\section*{Appendix: Early breakthrough from parallel flow channels}

A dry bed removes molecular fluorine from an exhaust stream. The bed has depth $L$ and face area $A$, and thin impermeable axial walls of zero volume divide it into parallel channels. The following premises hold throughout.

\begin{itemize}
\item All channels have the same depth $L$, the same void fraction $\varepsilon$ and the same capacity $q$, in moles of fluorine bound per unit bed volume.
\item The model sorbent binds fluorine irreversibly and releases no gas. Each channel has a sharp front: behind it the sorbent is full and the void gas has the inlet concentration $c_0$; ahead of it both sorbent and gas are free of fluorine.
\item The feed is dilute, so the gas velocity is taken as equal on both sides of a front. Flow and inlet concentration are constant in time.
\item Velocity $u$ means superficial velocity, the volume flow through a channel divided by its full cross-section. The mean $u_{\mathrm{mean}}$ is weighted by area, so the total volume flow is $\dot V=u_{\mathrm{mean}}A$.
\item Time $t$ starts when fluorine first enters the fresh bed.
\end{itemize}

\subsection*{Problem 1. The speed of one front}

Find the speed $w$ of the front in a channel with velocity $u$, and the time at which fluorine leaves that channel.

\paragraph{Solution.} Let the channel have cross-section $S$. During a short time $dt$ the feed brings in $u\,c_0\,S\,dt$ moles of fluorine. None leaves, because the gas ahead of the front is clean. The front advances by $w\,dt$ and converts the bed volume $S\,w\,dt$ from empty to full. Each unit of that volume takes up $q$ moles on the sorbent and $\varepsilon c_0$ moles in the void gas. With the total storage per unit volume
\begin{equation}
Q=q+\varepsilon c_0 ,
\label{eq:Q}
\end{equation}
the balance $u\,c_0\,S\,dt=Q\,S\,w\,dt$ gives
\begin{equation}
w=\frac{u\,c_0}{Q}.
\label{eq:w}
\end{equation}
The front reaches the outlet after the time
\begin{equation}
t_{\mathrm b}(u)=\frac{L}{w}=\frac{LQ}{u\,c_0}.
\label{eq:tb}
\end{equation}
The cross-section $S$ has cancelled. A narrow channel and a wide one with the same velocity break through together.

\subsection*{Problem 2. The first of many fronts}

The channels have areas $A_i$ and velocities $u_i>0$, the largest of which is $u_{\max}$. Compare the first breakthrough time $t_1$ with the time $t_{\mathrm s}$ at which the same bed would break through if the same total flow were spread evenly.

\paragraph{Solution.} With even flow every channel has the velocity
\begin{equation}
u_{\mathrm{mean}}=\frac{\sum_i A_i u_i}{\sum_i A_i},
\label{eq:mean}
\end{equation}
and Eq.~(\ref{eq:tb}) gives
\begin{equation}
t_{\mathrm s}=\frac{LQ}{u_{\mathrm{mean}}\,c_0}.
\label{eq:ts}
\end{equation}
With uneven flow, $t_{\mathrm b}(u)$ falls as $u$ rises, so the fastest channel breaks through first, at $t_1=LQ/(u_{\max}c_0)$. Division by Eq.~(\ref{eq:ts}) removes $L$, $Q$ and $c_0$:
\begin{equation}
t_1=t_{\mathrm s}\,\frac{u_{\mathrm{mean}}}{u_{\max}} .
\label{eq:t1}
\end{equation}
The ratio of the two times therefore depends on the flow distribution alone.

\subsection*{Problem 3. The capacity used by then}

Find the fraction $\eta$ of the bed capacity that is used at $t_1$.

\paragraph{Solution.} At $t_1$ the front in channel $i$ stands at the depth
\begin{equation}
z_i=\frac{u_i c_0}{Q}\,t_1=L\,\frac{u_i}{u_{\max}} .
\label{eq:zi}
\end{equation}
No front has passed the outlet, so $z_i\le L$ in every channel. The full part of the bed has the volume $\sum_i A_i z_i$. Since the capacity per unit volume is the same everywhere, the used fraction is the full volume divided by the bed volume:
\begin{equation}
\eta=\frac{\sum_i A_i z_i}{L\sum_i A_i}
=\frac{1}{u_{\max}}\,\frac{\sum_i A_i u_i}{\sum_i A_i}
=\frac{u_{\mathrm{mean}}}{u_{\max}} .
\label{eq:eta}
\end{equation}
A balance over the whole bed confirms this. By $t_1$ the feed has delivered $u_{\mathrm{mean}}A\,c_0\,t_1$ moles, all of which are still in the bed. Divided by the total storage $QAL$, this amount is $t_1/t_{\mathrm s}$, which equals $u_{\mathrm{mean}}/u_{\max}$ by Eq.~(\ref{eq:t1}).

A mean cannot exceed the largest value, so $\eta\le1$. Equality requires the same velocity in every channel.

\subsection*{Problem 4. One fast region}

A fraction $f=0.1$ of the face has a velocity $m=3$ times that of the rest. Find $\eta$, the outlet concentration after the first breakthrough, and the fate of the capacity that is unused at $t_1$. The streams from all channels mix behind the bed.

\paragraph{Solution.} Let the slow velocity be $u_0$. Then $u_{\max}=m u_0$ and $u_{\mathrm{mean}}=(1-f+fm)u_0$, so
\begin{equation}
\eta=\frac{1-f+fm}{m}=0.400 .
\label{eq:two}
\end{equation}
After $t_1$ the fast region passes gas at the inlet concentration, while the slow region still delivers clean gas. The mixed outlet concentration, divided by $c_0$, equals the share of the total flow carried by the fast region:
\begin{equation}
\varphi=\frac{fm}{1-f+fm}=0.250 .
\label{eq:share}
\end{equation}
The share of the flow enters here, and it exceeds the share of the area because $m>1$.

The slow region breaks through at
\begin{equation}
t_2=t_{\mathrm s}\,\frac{u_{\mathrm{mean}}}{u_0}=(1-f+fm)\,t_{\mathrm s}=1.20\,t_{\mathrm s}.
\label{eq:t2}
\end{equation}
Between $t_1$ and $t_2$ the bed retains the fraction $1-\varphi$ of its feed. In units of the feed delivered during $t_{\mathrm s}$, the total uptake is
\begin{equation}
\frac{t_1}{t_{\mathrm s}}+(1-\varphi)\,\frac{t_2-t_1}{t_{\mathrm s}}=1 .
\label{eq:balance}
\end{equation}
The sorbent left unused at $t_1$ is thus still able to fill, but it does so while fluorine leaves through the fast region. If the permitted outlet ratio is below $\varphi$, the bed has to be changed at $t_1$, and the fraction $1-\eta$ is discarded unused.

\subsection*{Problem 5. The velocity profile under a central jet}

A round cartridge of radius $R$ receives its feed from a central nozzle of radius $b$. Its channels are narrow enough for the velocity to be treated as a continuous function of the distance $r$ from the axis. The outlet pressure $p_{\mathrm{out}}$ is uniform. The jet raises the pressure on the inlet face above a base value $p_{\mathrm b}$, and the model assumes the form
\begin{equation}
p_{\mathrm{in}}(r)=p_{\mathrm b}+P\,e^{-r^2/a^2},\qquad
P=\tfrac12\rho v_{\mathrm J}^2,\qquad
v_{\mathrm J}=\frac{\dot V}{\pi b^2},
\label{eq:pin}
\end{equation}
where $a$ is the footprint radius of the jet, $\rho$ the gas density and $v_{\mathrm J}$ the nozzle velocity. Gas of constant density and viscosity $\mu$ flows through each channel by Darcy's law with permeability $k$. Find $\eta$ at a fixed total flow.

\paragraph{Solution.} Darcy's law gives
\begin{equation}
u(r)=\frac{k}{\mu L}\left[p_{\mathrm{in}}(r)-p_{\mathrm{out}}\right]
=u_{\mathrm b}+u_{\mathrm J}\,e^{-r^2/a^2},\qquad
u_{\mathrm J}=\frac{kP}{\mu L},
\label{eq:profile}
\end{equation}
with $u_{\mathrm b}=k(p_{\mathrm b}-p_{\mathrm{out}})/(\mu L)$. The sums over areas become integrals over rings of area $2\pi r\,dr$:
\begin{equation}
u_{\mathrm{mean}}=\frac{2}{R^2}\int_0^R u(r)\,r\,dr
=u_{\mathrm b}+G\,u_{\mathrm J},\qquad
G=\frac{a^2}{R^2}\left(1-e^{-R^2/a^2}\right).
\label{eq:G}
\end{equation}
The total flow fixes $u_{\mathrm{mean}}$, so the base velocity adjusts to $u_{\mathrm b}=u_{\mathrm{mean}}-G\,u_{\mathrm J}$. The largest velocity is on the axis:
\begin{equation}
u_{\max}=u_{\mathrm b}+u_{\mathrm J}=u_{\mathrm{mean}}+(1-G)\,u_{\mathrm J}.
\label{eq:umax}
\end{equation}
Let $\Delta p_{\mathrm s}=\mu L u_{\mathrm{mean}}/k$ be the pressure drop of the bed under even flow. Then $u_{\mathrm J}/u_{\mathrm{mean}}=P/\Delta p_{\mathrm s}$, and Eq.~(\ref{eq:eta}) becomes
\begin{equation}
\eta=\frac{1}{1+(1-G)\,P/\Delta p_{\mathrm s}} .
\label{eq:etajet}
\end{equation}
The condition $G P<\Delta p_{\mathrm s}$ keeps $u_{\mathrm b}$ positive, so that gas flows forward in every channel. The jet does its harm through the ratio of its dynamic pressure to the pressure drop of the bed.

\subsection*{Problem 6. Why a shallow bed suffers}

The total flow, the nozzle, the footprint and the face area stay fixed. Find how $t_1$ depends on the depth, and what a doubling of the depth does.

\paragraph{Solution.} The pressure drop $\Delta p_{\mathrm s}$ is proportional to $L$, while $P$ and $G$ do not depend on it. Equation~(\ref{eq:etajet}) can therefore be written with a single length:
\begin{equation}
\eta=\frac{L}{L+L_{\mathrm J}},\qquad
L_{\mathrm J}=\frac{(1-G)\,kP}{\mu\,u_{\mathrm{mean}}} .
\label{eq:LJ}
\end{equation}
At $L=L_{\mathrm J}$ half of the capacity is used by the first breakthrough. Since $t_{\mathrm s}$ is itself proportional to $L$,
\begin{equation}
t_1=\eta\,t_{\mathrm s}=\frac{Q}{u_{\mathrm{mean}}c_0}\,\frac{L^2}{L+L_{\mathrm J}} .
\label{eq:t1L}
\end{equation}
Doubling the depth multiplies this time by
\begin{equation}
\frac{t_1(2L)}{t_1(L)}=\frac{4(L+L_{\mathrm J})}{2L+L_{\mathrm J}}
=2+\frac{2L_{\mathrm J}}{2L+L_{\mathrm J}} .
\label{eq:double}
\end{equation}
The factor lies between 2 and 4. The first 2 comes from the added sorbent, and the remainder from the more even flow. For $L\ll L_{\mathrm J}$ the factor approaches 4.

\subsection*{Problem 7. A wide shallow cartridge with a central inlet jet}

A model cartridge has the radius $R=200$~mm and the depth $L=100$~mm. The feed enters through a central nozzle of radius $b=10$~mm at $\dot V=1600$~cm$^3$\,s$^{-1}$, measured at 300~K and 1~atm, with a fluorine mole fraction $x=0.005$. The assumed bed parameters are $q=3000$~mol\,m$^{-3}$, $\varepsilon=0.4$ and $k=0.004$~mm$^2$. The assumed gas parameters are $\rho=1.1$~kg\,m$^{-3}$ and $\mu=0.02$~g\,m$^{-1}$\,s$^{-1}$, and the assumed footprint radius is $a=50$~mm.

(a) Find the first breakthrough time and the used capacity. (b) Find when the mixed outlet concentration reaches the fraction $\varphi_{\mathrm{lim}}=0.01$ of the inlet value. (c) Find the effect of doubling the depth. (d) Find the nozzle radius that raises $\eta$ to 0.9 at the original depth, with the footprint held fixed.

\paragraph{Solution.} (a) The mean velocity is $u_{\mathrm{mean}}=\dot V/(\pi R^2)=1.27$~cm\,s$^{-1}$. The ideal-gas law, with gas constant $R_{\mathrm g}$, gives $c_0=xp/(R_{\mathrm g}T)=0.203$~mol\,m$^{-3}$. Even flow would give, by Eq.~(\ref{eq:ts}),
\begin{equation}
t_{\mathrm s}=\frac{LQ}{u_{\mathrm{mean}}c_0}=32.2\ \mathrm{h}.
\end{equation}
The nozzle velocity is $v_{\mathrm J}=5.09$~m\,s$^{-1}$. Its dynamic pressure $P=14.3$~Pa compares with the pressure drop $\Delta p_{\mathrm s}=6.37$~Pa, and the footprint factor is $G=0.0625$. The product $GP=0.892$~Pa is below $\Delta p_{\mathrm s}$, so the flow is forward everywhere. Equations~(\ref{eq:etajet}) and~(\ref{eq:t1}) give
\begin{equation}
\eta=\frac{u_{\mathrm{mean}}}{u_{\max}}=0.322,\qquad
t_1=\eta\,t_{\mathrm s}=10.4\ \mathrm{h}.
\end{equation}
At that moment the front on the axis has reached the outlet. At the rim it stands at the depth $L\,u(R)/u_{\max}=27.7$~mm.

(b) The velocity falls from the axis outwards, so at a time $t>t_1$ the channels inside some radius $r_*$ have broken through. With $y=r_*^2/a^2$, their share of the flow is
\begin{equation}
\varphi(y)=\frac{2}{u_{\mathrm{mean}}R^2}\int_0^{r_*}u(r)\,r\,dr
=\frac{a^2}{R^2}\,\frac{u_{\mathrm b}\,y+u_{\mathrm J}(1-e^{-y})}{u_{\mathrm{mean}}},
\label{eq:slip}
\end{equation}
and the channel at $r_*$ is just breaking through at
\begin{equation}
t(y)=t_{\mathrm s}\,\frac{u_{\mathrm{mean}}}{u_{\mathrm b}+u_{\mathrm J}e^{-y}} .
\label{eq:ty}
\end{equation}
At $y=0$ these give $\varphi=0$ and $t=t_1$: the outlet concentration rises continuously from zero. Solving $\varphi(y)=\varphi_{\mathrm{lim}}$ gives $y=0.0526$ and
\begin{equation}
t_{\mathrm{lim}}=10.8\ \mathrm{h}=1.04\,t_1 .
\end{equation}
The permitted outlet ratio thus extends the service time by 3.84 per cent of $t_1$.

(c) Equation~(\ref{eq:LJ}) gives $L_{\mathrm J}=210$~mm, which exceeds the depth of the bed. By Eq.~(\ref{eq:double}), twice the depth multiplies $t_1$ by 3.02.

Under the jet the breakthrough time $t_1$ curves upwards with depth and stays below the even-flow time $t_{\mathrm s}$, which rises in proportion to $L$; at $L=L_{\mathrm J}$ it is half of $t_{\mathrm s}$. Both times are plotted against the bed depth for the cartridge of radius 200~mm, with the flow held at 1600~cm$^3$\,s$^{-1}$, the nozzle radius at 10~mm, the footprint radius at 50~mm, and the feed composition and the other gas and bed parameters at the values above.

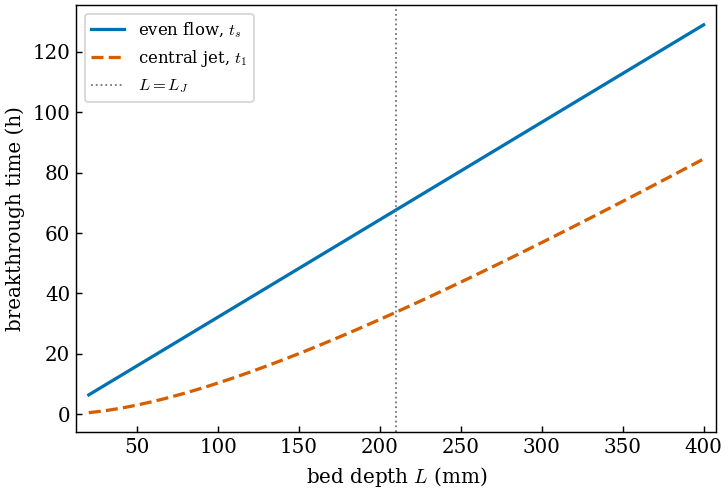

(d) Equation~(\ref{eq:etajet}), solved for the dynamic pressure at the target $\eta_{\mathrm T}=0.9$, reads
\begin{equation}
P_{\mathrm T}=\frac{\Delta p_{\mathrm s}}{1-G}\left(\frac{1}{\eta_{\mathrm T}}-1\right)=0.755\ \mathrm{Pa}.
\end{equation}
At fixed flow $v_{\mathrm J}\propto b^{-2}$, hence $P\propto b^{-4}$, and the required nozzle radius is
\begin{equation}
b_{\mathrm T}=b\left(\frac{P}{P_{\mathrm T}}\right)^{1/4}=20.9\ \mathrm{mm}.
\end{equation}
The first breakthrough then moves to $\eta_{\mathrm T}t_{\mathrm s}=29.0$~h with the same amount of sorbent.